# Low-rank map from package loads to the energy release rate

At one point on the front of a fixed, open crack in a linear elastic package, the energy release rate is a quadratic form in the load amplitudes, $G=\mathbf q^{\mathsf T}A\,\mathbf q$. The matrix $A$ is positive semidefinite. Its rank is at most 3, and at most 2 in a plane problem, however many loads act. The derivation has four steps: the elastic field is linear in the loads, three stress intensity factors inherit that linearity, $G$ is quadratic in those factors, and the resulting matrix factorises through a space of three dimensions.

## 1. Premises and conventions

The package carries $n$ load patterns. Each has a fixed spatial shape and a fixed reference size, such as a reference force on one bump in one direction or a reference temperature drop. The dimensionless multipliers of the patterns form the load vector $\mathbf q=(q_1,\dots,q_n)^{\mathsf T}$. Tensile stress is positive.

**P1. Linear elasticity.** Strains and rotations are small and all interfaces are bonded. The stiffness tensor $\mathsf C$ may differ from material to material. It is symmetric, positive definite and independent of load and temperature. The supports prevent rigid motion.

**P2. Linear loading.** The surface tractions $\mathbf p$, body forces $\mathbf f$, support displacements $\bar{\mathbf u}$ and eigenstrain $\boldsymbol\varepsilon^*$ are sums of the patterns with weights $q_j$. The eigenstrain is the strain that a material would take up if unconstrained. For a temperature drop $\Theta$ from a stress-free state and a constant expansion coefficient $\alpha$, it is $-\alpha\Theta\,\mathbf I$, with $\mathbf I$ the unit tensor. A built-in process strain counts as one more pattern, with its amplitude held at 1.

**P3. Fixed, open crack.** The crack has the same geometry for all loads considered. Its faces carry no traction and do not press on each other.

**P4. Regular front point.** The point of interest lies on a smooth part of the front, inside a homogeneous isotropic material with Young's modulus $E$ and Poisson's ratio $\nu$, where $-1<\nu<1/2$. It is not on an interface or a free surface, and the load patterns are smooth around it.

**P5. Coplanar advance.** $G$ is the decrease of potential energy per unit of new crack area, at fixed $\mathbf q$, for an infinitesimal advance of the front in the plane of the crack. The stress intensity factors vary continuously with that advance.

At the front point, $x$ points in the direction of advance, $y$ is normal to the crack plane and $z$ runs along the front. Tractions on the crack plane and displacement jumps across it are listed in the order opening, sliding, tearing:

$$
\mathbf t=(\sigma_{yy},\sigma_{xy},\sigma_{yz})^{\mathsf T},\qquad
\mathbf w=([u_y],[u_x],[u_z])^{\mathsf T}.
$$

Square brackets mean the value on the upper face minus the value on the lower face.

## 2. The elastic field is linear in the loads

Let $\Omega$ be the cracked body, so that the displacement $\mathbf u$ may jump across the crack. The stress is

$$
\boldsymbol\sigma=\mathsf C:\big(\boldsymbol\varepsilon(\mathbf u)-\boldsymbol\varepsilon^*\big). \tag{1}
$$

By the principle of virtual work, equilibrium means that $\mathbf u=\bar{\mathbf u}$ on the supports and

$$
\int_\Omega \boldsymbol\varepsilon(\mathbf v):\boldsymbol\sigma\,dV
=\int_\Omega \mathbf f\cdot\mathbf v\,dV+\int_{\Gamma}\mathbf p\cdot\mathbf v\,dS \tag{2}
$$

for every virtual displacement $\mathbf v$ that vanishes on the supports. Here $\Gamma$ is the loaded outer surface. The crack faces add no term, because P3 makes them traction-free.

The solution of finite energy is unique. The difference $\mathbf e$ of two solutions satisfies (1) and (2) with all loads zero. Choosing $\mathbf v=\mathbf e$ gives $\int_\Omega\boldsymbol\varepsilon(\mathbf e):\mathsf C:\boldsymbol\varepsilon(\mathbf e)\,dV=0$. Since $\mathsf C$ is positive definite, $\mathbf e$ has no strain. It is then a rigid motion, which the supports exclude.

Now let $\mathbf u^{(j)}$ and $\boldsymbol\sigma^{(j)}$ be the *unit solution* for $q_j=1$ with all other amplitudes zero. Multiply its equations by $q_j$ and sum over $j$. Because $\Omega$ and $\mathsf C$ do not depend on the load, the sum satisfies (1) and (2) for the combined load. By uniqueness it is the solution:

$$
\mathbf u=\sum_{j=1}^n q_j\,\mathbf u^{(j)},\qquad
\boldsymbol\sigma=\sum_{j=1}^n q_j\,\boldsymbol\sigma^{(j)}. \tag{3}
$$

The unit solutions are computed with traction-free faces even if those faces overlap. They are terms of a sum, and the no-contact condition of P3 applies to the sum.

## 3. Three linear functionals describe the tip

Under P4, the leading term of the Williams crack-tip expansion is a plane-strain field plus an antiplane shear field. It has three amplitudes, the stress intensity factors $\mathbf k=(K_{\rm I},K_{\rm II},K_{\rm III})^{\mathsf T}$. To leading order, the traction at a small distance $r$ ahead of the front is

$$
\mathbf t(r)=\frac{\mathbf k}{\sqrt{2\pi r}}, \tag{4}
$$

and the displacement jump at a small distance $r$ behind it is

$$
\mathbf w(r)=8\sqrt{\frac{r}{2\pi}}\;M\,\mathbf k,\qquad
M=\operatorname{diag}\!\left(\frac1{E'},\frac1{E'},\frac{1+\nu}{E}\right), \tag{5}
$$

with $E'=E/(1-\nu^2)$. The same expressions hold in a two-dimensional plane-strain model. In a two-dimensional plane-stress model they hold with $E'=E$. All diagonal entries of $M$ are positive for the range of $\nu$ in P4.

Equation (4) defines the factors as the limit

$$
\mathbf k=\lim_{r\to0}\sqrt{2\pi r}\;\mathbf t(r).
$$

Picking out a stress component, multiplying it by a fixed function and taking a limit are linear operations. Each factor is therefore a *linear functional* of the field: a linear rule that turns the field into one number. Applying the limit to (3) term by term gives

$$
\mathbf k=\sum_{j=1}^n q_j\,\mathbf k^{(j)}=B\,\mathbf q. \tag{6}
$$

The matrix $B$ has 3 rows and $n$ columns. Column $j$ holds the three signed stress intensity factors $\mathbf k^{(j)}$ of unit solution $j$.

## 4. The energy release rate is quadratic in the factors

Irwin's crack-closure argument connects $\mathbf k$ to energy. Cut the material over a short length $\Delta$ ahead of the front, and hold the new faces shut with the tractions $\mathbf t$ that they carried before the cut. The field is unchanged.

Next, reduce those tractions to $(1-\eta)\mathbf t$, with $\eta$ running from 0 to 1 and $\mathbf q$ fixed. By linearity the jump grows as $\eta\mathbf w$, where $\mathbf w$ is its final value. The energy released per unit area of the cut is

$$
\int_0^1(1-\eta)\,\mathbf t\cdot\mathbf w\,d\eta=\tfrac12\,\mathbf t\cdot\mathbf w. \tag{7}
$$

The eigenstrain stays constant during this release, so cooling enters through $\mathbf t$ and $\mathbf w$ and adds no separate term.

A point at distance $r$ ahead of the old front lies at distance $\Delta-r$ behind the new one. By P5, the factors at the new front tend to $\mathbf k$ as $\Delta\to0$. Inserting (4) and (5) and dividing by $\Delta$ gives

$$
G=\lim_{\Delta\to0}\frac1{2\Delta}\int_0^\Delta \mathbf t(r)\cdot\mathbf w(\Delta-r)\,dr
=\mathbf k^{\mathsf T}M\,\mathbf k\;\lim_{\Delta\to0}\frac{2}{\pi\Delta}\int_0^\Delta\sqrt{\frac{\Delta-r}{r}}\,dr .
$$

With $r=\Delta\sin^2\psi$, the last integral becomes $2\Delta\int_0^{\pi/2}\cos^2\psi\,d\psi=\pi\Delta/2$. The factor multiplying $\mathbf k^{\mathsf T}M\mathbf k$ is therefore 1, and

$$
G=\mathbf k^{\mathsf T}M\,\mathbf k
=\frac{K_{\rm I}^2+K_{\rm II}^2}{E'}+\frac{1+\nu}{E}\,K_{\rm III}^2. \tag{8}
$$

## 5. The load matrix and its rank

Substituting (6) into (8) gives the result:

$$
\boxed{\,G=\mathbf q^{\mathsf T}A\,\mathbf q,\qquad A=B^{\mathsf T}M\,B\,} \tag{9}
$$

The $n\times n$ matrix $A$ is symmetric because $M$ is. Its entries have the unit of $G$, energy per area.

**Positive semidefiniteness.** Let $M^{1/2}$ be the diagonal matrix of the positive square roots of the entries of $M$, and define $L=M^{1/2}B$. Then $A=L^{\mathsf T}L$, and for every $\mathbf q$

$$
\mathbf q^{\mathsf T}A\,\mathbf q=|L\mathbf q|^2\ge0. \tag{10}
$$

**Rank.** If $B\mathbf q=\mathbf 0$, then $A\mathbf q=\mathbf 0$ by (9). Conversely, if $A\mathbf q=\mathbf 0$, then (10) gives $L\mathbf q=\mathbf 0$, and so $B\mathbf q=\mathbf 0$ because $M^{1/2}$ is invertible. The two matrices have the same null space and the same number of columns. By the rank–nullity theorem they have the same rank. Since $B$ has three rows,

$$
\operatorname{rank}A=\operatorname{rank}B\le\min(3,n). \tag{11}
$$

**Plane problems.** In plane strain $u_z=0$, so (5) gives $K_{\rm III}=0$. In plane stress $\sigma_{yz}=0$, so (4) gives the same. The third row of $B$ vanishes in both cases, and $\operatorname{rank}A\le2$.

**Eigenvalues.** If $A\mathbf q=\lambda\mathbf q$ with $\lambda>0$, multiplication by $L$ gives $LL^{\mathsf T}(L\mathbf q)=\lambda\,L\mathbf q$, with $L\mathbf q\ne\mathbf 0$. Multiplication by $L^{\mathsf T}$ carries an eigenvector of $LL^{\mathsf T}$ back in the same way. The nonzero eigenvalues of $A$ are therefore those of $LL^{\mathsf T}$, a matrix of size at most $3\times3$.

## 6. Building and using the map

**From unit solutions.** Solve the cracked model once for each pattern and store the signed factors as the columns of $B$. After these $n$ solutions, each new load case needs the product $B\mathbf q$ and the sum of squares (8), with no further solution of the elastic problem.

**From three adjoint solutions.** In a finite-element model, the free nodal displacements $\mathbf d$ satisfy $S\mathbf d=H\mathbf q$. Here $S$ is the symmetric stiffness matrix, and column $j$ of $H$ is the nodal load of pattern $j$. Take a linear extraction rule $\mathbf k=P^{\mathsf T}\mathbf d$, such as reading the jump at a pair of crack-face nodes and inverting (5). The matrix $P$ has three columns. Because $S^{-1}$ is symmetric, the discrete model has

$$
B=P^{\mathsf T}S^{-1}H=Z^{\mathsf T}H,\qquad SZ=P. \tag{12}
$$

Three solutions, one for each column of $Z$, thus give $B$ for any number of load patterns.

**Combining loads.** Let two load vectors $\mathbf q_a$ and $\mathbf q_b$ give $G_a$ and $G_b$ separately. Expanding (9) gives

$$
G(\mathbf q_a\pm\mathbf q_b)=G_a+G_b\pm2\,\mathbf q_a^{\mathsf T}A\,\mathbf q_b. \tag{13}
$$

The cross term equals $2(L\mathbf q_a)\cdot(L\mathbf q_b)$. By the Cauchy–Schwarz inequality its magnitude is at most $2\sqrt{G_aG_b}$. Adding the separate release rates omits this term, whereas adding the signed factors keeps it.

**Load changes that leave the tip unchanged.** By (11), the null space of $B$ has dimension at least $n-3$, or at least $n-2$ in a plane problem. Adding a vector from it to $\mathbf q$ changes neither $\mathbf k$ nor $G$.

**Worst case in a tolerance box.** Equation (10) makes $G$ a convex function of $\mathbf q$. If each amplitude lies between two limits, every load in that box is a weighted mean of the corner loads. Convexity then puts the maximum of $G$ at a corner.

## 7. Range of validity

Equation (9) and these consequences hold under P1 to P5. Two restrictions follow from those premises.

**The crack must stay open.** The quadratic form gives the same value for $\mathbf q$ and $-\mathbf q$, but the opening $[u_y]$ changes sign. By (5), a negative $K_{\rm I}$ means that the faces overlap just behind the front, which violates P3. So $K_{\rm I}\ge0$ is necessary, and the full condition is $[u_y]\ge0$ over the whole crack. By (3), the opening is linear in $\mathbf q$ and can be checked from the unit solutions.

**The rank bound belongs to one front point.** Each point of each crack geometry has its own $B$. The mean of $G$ over $J$ front points is again a positive semidefinite quadratic form. It vanishes when all $J$ products $B\mathbf q$ vanish, and is positive otherwise. Its rank is therefore that of the $J$ matrices $B$ stacked on top of each other, for which the bound is $\min(3J,n)$, or $\min(2J,n)$ in a plane problem.

## 8. Illustration: a cracked glass interposer under bump forces and cooling

### Model

Treat the interposer as an infinite sheet in plane stress, with stresses that vanish at infinity. All material and geometric values are assumed parameters, so the results are those of this model.

- The glass has $E$ = 70 GPa, $\nu$ = 0.2 and thickness $h$ = 100 µm.
- A through-crack lies on $y=0$, $|x|<a$, with $a$ = 20 µm. The origin is now the crack centre, and the tip of interest is $x=a$.
- A circular via of radius $R$ = 25 µm is centred at (0, 60) µm. It is assumed to have the elastic constants of the glass and an expansion coefficient larger by $\Delta\alpha$ = 1.2 × 10⁻⁵ K⁻¹.
- Bump 1 is at (70, −50) µm and bump 2 is at (−40, −70) µm. Their shear forces are modelled as point forces in the mid-plane of the sheet, with the reactions at infinity.

With reference sizes $F_0$ = 0.1 N and $\Theta_0$ = 100 K, the five amplitudes are

$$
\mathbf q=\left(\frac{F_{1x}}{F_0},\frac{F_{1y}}{F_0},\frac{F_{2x}}{F_0},\frac{F_{2y}}{F_0},\frac{\Theta}{\Theta_0}\right)^{\mathsf T}.
$$

The vectors $\mathbf t$, $\mathbf w$ and $\mathbf k$ keep their first two components, and $E'=E$.

### Stresses without the crack

Let $\mathbf X$ be the position relative to a bump or to the via centre, and $\rho=|\mathbf X|$. Kelvin's plane-stress solution for a force $\mathbf F$ is

$$
\boldsymbol\sigma=-\frac{1}{4\pi h\rho^2}\left\{(1-\nu)\big(\mathbf F\otimes\mathbf X+\mathbf X\otimes\mathbf F-(\mathbf F\cdot\mathbf X)\,\mathbf I\big)+2(1+\nu)(\mathbf F\cdot\mathbf X)\frac{\mathbf X\otimes\mathbf X}{\rho^2}\right\}, \tag{14}
$$

where $\otimes$ is the outer product.

On cooling, the via carries a uniform biaxial stress $\sigma_v$, and the glass carries Lamé's field $\sigma_{\rho\rho}=\sigma_vR^2/\rho^2$ with an equal and opposite hoop stress. Measure displacements from the free contraction of the glass. At $\rho=R$ the glass moves radially by $-(1+\nu)\sigma_vR/E$, and the via by $(1-\nu)\sigma_vR/E-\Delta\alpha\,\Theta R$. Equating the two fixes $\sigma_v$, and the stress in the glass is

$$
\boldsymbol\sigma=\sigma_v\frac{R^2}{\rho^4}\left(2\,\mathbf X\otimes\mathbf X-\rho^2\mathbf I\right),\qquad
\sigma_v=\tfrac12E\,\Delta\alpha\,\Theta. \tag{15}
$$

Summing (14) for both bumps and (15) on the line $y=0$ gives the traction $\mathbf t_0(x)=(\sigma_{yy},\sigma_{xy})^{\mathsf T}$ of the uncracked sheet.

### Adding the crack

Represent the jump $\mathbf w$ as a continuous distribution of edge dislocations whose stress cancels $\mathbf t_0$ on the faces. For each component this gives the Cauchy integral equation

$$
\mathbf t_0(x)=\frac{E}{4\pi}\,\mathrm{PV}\!\int_{-a}^{a}\frac{\mathbf w'(s)}{x-s}\,ds,\qquad \mathbf w(\pm a)=\mathbf 0, \tag{16}
$$

where PV denotes the principal value. Put $x=a\cos\varphi$ and $s=a\cos\psi$, and use Glauert's integral

$$
\mathrm{PV}\!\int_0^\pi\frac{\cos m\psi}{\cos\psi-\cos\varphi}\,d\psi=\pi\,\frac{\sin m\varphi}{\sin\varphi}.
$$

A jump $\sin m\varphi$ then makes the right side of (16) equal to $Em\sin m\varphi/(4a\sin\varphi)$. Expanding $\mathbf t_0\sin\varphi$ in a sine series therefore solves the equation term by term:

$$
\mathbf w=\frac{4a}{E}\sum_{m\ge1}\frac{\mathbf b_m}{m}\sin m\varphi,\qquad
\mathbf b_m=\frac2\pi\int_0^\pi\mathbf t_0(a\cos\varphi)\sin\varphi\,\sin m\varphi\,d\varphi. \tag{17}
$$

At a small distance $r$ behind the right tip, $\varphi\to\sqrt{2r/a}$ and $\sin m\varphi\to m\varphi$. Comparison with (5) gives

$$
\mathbf k=\sqrt{\pi a}\,\sum_{m\ge1}\mathbf b_m. \tag{18}
$$

At the left tip, where $\varphi\to\pi$, each term acquires the factor $(-1)^{m-1}$.

Let $b_m$ be the opening component of $\mathbf b_m$. Since $|\sin m\varphi|\le m\sin\varphi$ on $0\le\varphi\le\pi$, equation (17) shows that the whole crack is open if

$$
b_1>\sum_{m\ge2}|b_m|. \tag{19}
$$

### The map

The numbers below keep 12 terms, with the integral in (17) evaluated by the trapezoidal rule on 13 equal intervals. Applying (18) to each unit load gives the five columns of $B$, listed here as rows, and (9) gives the diagonal of $A$.

| Unit load | $K_{\rm I}$ (MPa √m) | $K_{\rm II}$ (MPa √m) | $A_{jj}$ (J/m²) |
|---|---|---|---|
| Bump 1, along $x$ | 0.00129 | −0.0114 | 0.00189 |
| Bump 1, along $y$ | −0.00969 | 0.0111 | 0.00311 |
| Bump 2, along $x$ | −0.00322 | −0.00944 | 0.00142 |
| Bump 2, along $y$ | −0.0145 | −0.00987 | 0.00439 |
| Cooling | 0.0493 | −0.0164 | 0.0387 |

The $5\times5$ matrix $A$ has two nonzero eigenvalues, 0.0429 and 0.00656 J/m², and three that vanish to rounding error. Its rank is 2, as the plane bound allows. The matrix for the mean of $G$ over both tips has rank 4, which reaches the bound of Section 7 for $J=2$.

### Load cases

Take the bump forces $\mathbf F_1$ = (0.2, −0.3) N and $\mathbf F_2$ = (0.1, −0.2) N, and a temperature drop $\Theta$ = 200 K. Equations (6) and (9) give four cases from the one matrix $B$. The computed coefficients satisfy the opening condition (19) in all four.

| Case | $K_{\rm I}$ (MPa √m) | $K_{\rm II}$ (MPa √m) | $G$ (J/m²) |
|---|---|---|---|
| Bump forces alone | 0.0574 | −0.0459 | 0.0773 |
| Cooling alone | 0.0987 | −0.0329 | 0.155 |
| Cooling and bump forces | 0.156 | −0.0788 | 0.437 |
| Cooling and reversed bump forces | 0.0413 | 0.0130 | 0.0268 |

The cross term in (13) is 0.205 J/m². Adding the first two release rates without it gives 0.232 J/m², which is 53 % of the combined value. Reversing the bump forces changes the sign of the cross term and lowers $G$ by a factor of 16.3.

The plot below shows $G$ at a fixed temperature drop of 200 K, with both bump forces multiplied by a factor $\beta$ between $-1$ and $1$; the crack is open at both ends of this range and hence, by linearity, throughout it. The full quadratic form rises steadily from 0.0268 to 0.437 J/m², so reversed forces bring $G$ below its value for cooling alone. The sum of the separate release rates is even in $\beta$ and misses this shielding: it is too high for $\beta<0$ and too low for $\beta>0$.

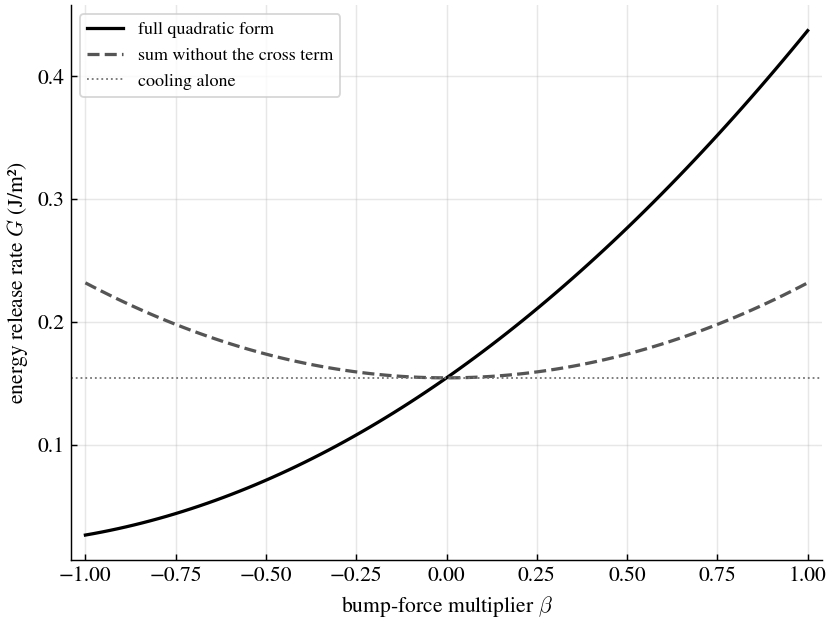

### Check by extending the crack

The release rate can also be found without stress intensity factors. Apply (7) to the whole crack and use the orthogonality of the sines in (17). The energy released by introducing the crack, per unit thickness, is

$$
W=\frac12\int_{-a}^{a}\mathbf t_0\cdot\mathbf w\,dx=\frac{\pi a^2}{E}\sum_{m\ge1}\frac{|\mathbf b_m|^2}{m}. \tag{20}
$$

Hold the left tip and the loads fixed, and move the right tip by $\pm\Delta$, with $\Delta$ = 0.02 µm. The crack then has half-length $a\pm\Delta/2$ and centre $\pm\Delta/2$. Solving (17) afresh for these two cracks gives the energies $W_+$ and $W_-$. For cooling with the bump forces, the central difference $(W_+-W_-)/(2\Delta)$ is 0.43701 J/m², and the stored map gives $\mathbf q^{\mathsf T}A\,\mathbf q$ = 0.43701 J/m².